# Threshold spread from Poisson dopants in a uniformly doped channel

Two transistors with the same nominal doping can contain different numbers of dopants, at different places. This guide derives the resulting spread of threshold voltage for a germanium pMOSFET with an arsenic-doped channel and an Al₂O₃ gate dielectric. At each **Predict** stop, write down your answer before reading on.

## 1. Premises and conventions

Depth $x$ is measured from the oxide interface into the germanium. The gate has width $W$, length $L$ and area $A=WL$. The oxide has thickness $t_{ox}$, permittivity $\varepsilon_{ox}$ and capacitance per area $C_{ox}=\varepsilon_{ox}/t_{ox}$. The permittivity of germanium is $\varepsilon_s$, and $q>0$ is the elementary charge. The potential $\psi$ is zero in the neutral body.

1. The layer $0<x<W_d$ contains ionised arsenic donors, each of charge $+q$, and no mobile charge at threshold.
2. The oxide and its interface carry no charge, and the gate is an equipotential metal.
3. The normal electric field vanishes on the side faces of the region below the gate, in oxide and semiconductor alike.
4. The depth $W_d$ is fixed: the plane $x=W_d$ has area-averaged potential zero in every device.
5. Threshold is the gate voltage at which the area-averaged surface potential equals $-\psi_t$, with the same $\psi_t>0$ in every device.
6. The donors form a Poisson process of uniform density $N_D$. Their number $K$ in the layer is Poisson distributed. Given $K$, their positions are independent and uniform in the layer.

The minus sign in premise 5 belongs to the n-type body: a negative surface potential attracts the holes of the channel.

## 2. From three dimensions to one

**Predict:** which coordinates of a donor can affect the threshold defined above?

Let a bar denote the average over the gate area. Poisson's equation for donors at depths $x_i$ is averaged term by term. The lateral second derivatives integrate to normal derivatives on the side faces, which vanish by premise 3. A point charge becomes a sheet of charge $q/A$ per area. Therefore

$$\varepsilon_s\,\frac{d^2\bar\psi}{dx^2}=-\frac{q}{A}\sum_{i=1}^{K}\delta(x-x_i).$$

The lateral coordinates have dropped out, so depth alone matters. The boundary values are $\bar\psi(0)=-\psi_t$ and $\bar\psi(W_d)=0$.

## 3. The weight of one dopant

We need the surface slope $\bar\psi'(0)$, because it sets the voltage across the oxide.

**Predict:** a donor sits just above the plane $x=W_d$. Does it change the surface slope as much as a donor at the interface?

Multiply the averaged equation by

$$w(x)=1-\frac{x}{W_d}$$

and integrate over the layer. This function satisfies $w''=0$, $w(0)=1$ and $w(W_d)=0$. Two integrations by parts give

$$\int_0^{W_d}w\,\bar\psi''\,dx=\left[w\bar\psi'-w'\bar\psi\right]_0^{W_d}=-\bar\psi'(0)+\frac{\psi_t}{W_d}.$$

The right side of Poisson's equation gives $-(q/\varepsilon_sA)\sum_i w(x_i)$. Equating the two,

$$\bar\psi'(0)=\frac{\psi_t}{W_d}+\frac{q}{\varepsilon_sA}\sum_{i=1}^{K}\left(1-\frac{x_i}{W_d}\right).$$

A donor at the interface has weight one. The weight falls linearly to zero at the plane.

## 4. From surface slope to threshold voltage

**Predict:** does an additional donor make the threshold of this pMOSFET more negative or less negative?

In the charge-free oxide the averaged potential is linear in $x$. Continuity of normal displacement makes its slope $\varepsilon_s\bar\psi'(0)/\varepsilon_{ox}$. Going from the interface to the gate at $x=-t_{ox}$,

$$\bar\psi(-t_{ox})=-\psi_t-\frac{\varepsilon_s}{C_{ox}}\bar\psi'(0).$$

The applied gate voltage differs from this potential by a work-function constant $V_0$, which is the same in every device. Hence

$$V_T=V_0-\psi_t-\frac{\varepsilon_s\psi_t}{C_{ox}W_d}-\frac{q}{C_{ox}A}\,S,\qquad S=\sum_{i=1}^{K}w(x_i).$$

Each donor in the layer makes $V_T$ more negative. All the randomness is in $S$, so

$$\sigma_{VT}=\frac{q}{C_{ox}A}\sqrt{\operatorname{Var}S}.$$

## 5. The variance of the weighted count

**Predict:** two things vary from device to device, the number of donors and their depths. Which moment of $w$ collects both effects?

Let $m=N_DAW_d$ be the mean number of donors. With $u=x/W_d$ uniform between 0 and 1, the moments of the weight are

$$\langle w\rangle=\int_0^1(1-u)\,du=\frac12,\qquad \langle w^2\rangle=\int_0^1(1-u)^2\,du=\frac13.$$

For a given $K$, independence of the positions gives $S$ the mean $K\langle w\rangle$ and the variance $K(\langle w^2\rangle-\langle w\rangle^2)$. The law of total variance adds the mean of the conditional variance to the variance of the conditional mean:

$$\operatorname{Var}S=\langle K\rangle\left(\langle w^2\rangle-\langle w\rangle^2\right)+\operatorname{Var}(K)\,\langle w\rangle^2.$$

A Poisson number has $\langle K\rangle=\operatorname{Var}(K)=m$. The terms in $\langle w\rangle^2$ cancel, leaving

$$\operatorname{Var}S=m\langle w^2\rangle=\frac{N_DAW_d}{3}.$$

The second moment is the answer to the question. Substitution into the formula for $\sigma_{VT}$, with $A=WL$, gives the result:

$$\boxed{\sigma_{VT}=\frac{q}{C_{ox}}\sqrt{\frac{N_DW_d}{3WL}}}$$

The 3 comes from the average of the squared depth weight $(1-x/W_d)^2$.

## 6. What if the depletion edge moves?

Premise 4 fixed the plane. Now replace it by a sharp depletion edge at depth $Y$, where both $\bar\psi$ and $\bar\psi'$ vanish. Keep $\psi_t$ fixed.

**Predict:** a small extra sheet of donors is added at depth $a$. Does the edge move towards the interface or away from it?

Let the sheet contain $s$ donors per area, on top of the uniform density $N_D$, with $a<Y$. Multiplying Poisson's equation by $x$ and integrating by parts gives the first relation below. Integrating it directly gives the second:

$$\psi_t=\frac{q}{\varepsilon_s}\left(\frac{N_DY^2}{2}+sa\right),\qquad \varepsilon_s\bar\psi'(0)=q\,(N_DY+s).$$

Let $Y=W_d$ at $s=0$. Differentiating the first relation at fixed $\psi_t$ yields $N_D\,dY/ds=-a/W_d$ at $s=0$, so the edge moves towards the interface. The second relation then gives

$$\left.\frac{d}{ds}\,\frac{\varepsilon_s\bar\psi'(0)}{q}\right|_{s=0}=1-\frac{a}{W_d}.$$

This is the same weight as before. To first order in the doping fluctuation, the moving edge therefore leads to the same $\sigma_{VT}$, with $W_d$ the depth for the mean doping:

$$W_d=\sqrt{\frac{2\varepsilon_s\psi_t}{qN_D}}.$$

## 7. Two consequences for a simulation

### A fixed number of dopants

**Predict:** a program places the same number $K=m$ of donors in every device, with $m$ an integer, and randomises their positions alone. What fraction of $\sigma_{VT}$ does it find?

With $\operatorname{Var}(K)=0$, the total-variance formula keeps its first term:

$$\operatorname{Var}S=m\left(\frac13-\frac14\right)=\frac{m}{12}.$$

This is a quarter of the Poisson variance, so the program finds half of $\sigma_{VT}$. The number of donors has to be drawn from the Poisson distribution as well.

### Dopants moved to cell centres

Divide the layer into $M$ equal cells in depth. Give each donor the weight at the centre of its cell, $w_j=1-(j-\tfrac12)/M$.

**Predict:** does this raise or lower the computed variance?

The centre weights are the odd multiples of $1/(2M)$ from $1/(2M)$ to $(2M-1)/(2M)$. Since $\sum_{k=1}^{M}(2k-1)^2=M(4M^2-1)/3$,

$$\frac1M\sum_{j=1}^{M}w_j^2=\frac{4M^2-1}{12M^2}=\frac13-\frac{1}{12M^2}.$$

The variance is lowered by the relative amount $1/(4M^2)$, because the spread of depths inside each cell has been discarded. Doubling the number of cells divides this error by four.

## 8. Numerical illustration

Take a model germanium pMOSFET with these inputs:

| Quantity | Value | Origin |
|---|---|---|
| Arsenic density $N_D$ | 10¹⁸ cm⁻³ | given |
| Gate width $W$ | 50 nm | given |
| Gate length $L$ | 30 nm | given |
| Al₂O₃ thickness $t_{ox}$ | 4 nm | given |
| Relative permittivity of Ge | 16.2 | compiled value, Ioffe Institute, 300 K |
| Relative permittivity of the Al₂O₃ film | 9 | assumed |
| Threshold band bending $\psi_t$ | 0.55 V | assumed |

**Predict:** in which order must the quantities be calculated?

First, the depletion depth for the mean doping is

$$W_d=\sqrt{\frac{2\varepsilon_s\psi_t}{qN_D}},$$

which gives 31.4 nm. The mean number of donors in the layer is $m=N_DWLW_d$, or 47.1.

Next, the oxide capacitance per area $C_{ox}=\varepsilon_{ox}/t_{ox}$ is 0.0199 F/m². A single donor at the interface shifts the threshold by $-q/(C_{ox}WL)$, whose magnitude is 5.36 mV.

Finally, the boxed formula, in the equivalent form $\sigma_{VT}=(q/C_{ox}WL)\sqrt{m/3}$, gives

**$\sigma_{VT}$ = 21.2 mV.**

With the number of donors held at the mean, rounded to an integer, this spread would be replaced by the position part alone. The formula $m/12$ evaluated at the unrounded mean gives 10.6 mV for that part. These voltages belong to the model, since they rest on the assumed film permittivity and band bending.

Both spreads rise with the doping, and the one from positions alone stays at half of the full $\sigma_{VT}$. They are plotted against $N_D$, with $W_d$ recalculated at each density, for a gate of 50 nm by 30 nm, $t_{ox}$ = 4 nm, $\psi_t$ = 0.55 V and relative permittivities of 16.2 for Ge and 9 for the film. The rise is slow because $W_d$ shrinks as $N_D$ grows: $\sigma_{VT}$ varies as $N_D^{1/4}$, so a hundredfold increase in doping raises it only by a factor of 3.2.

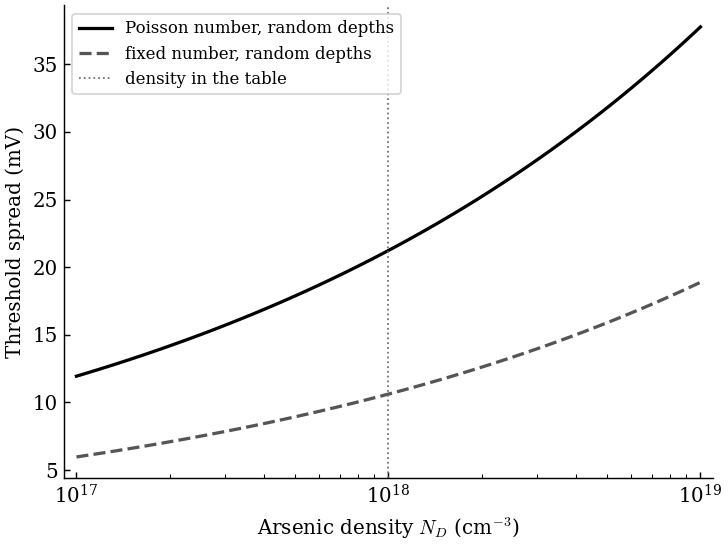

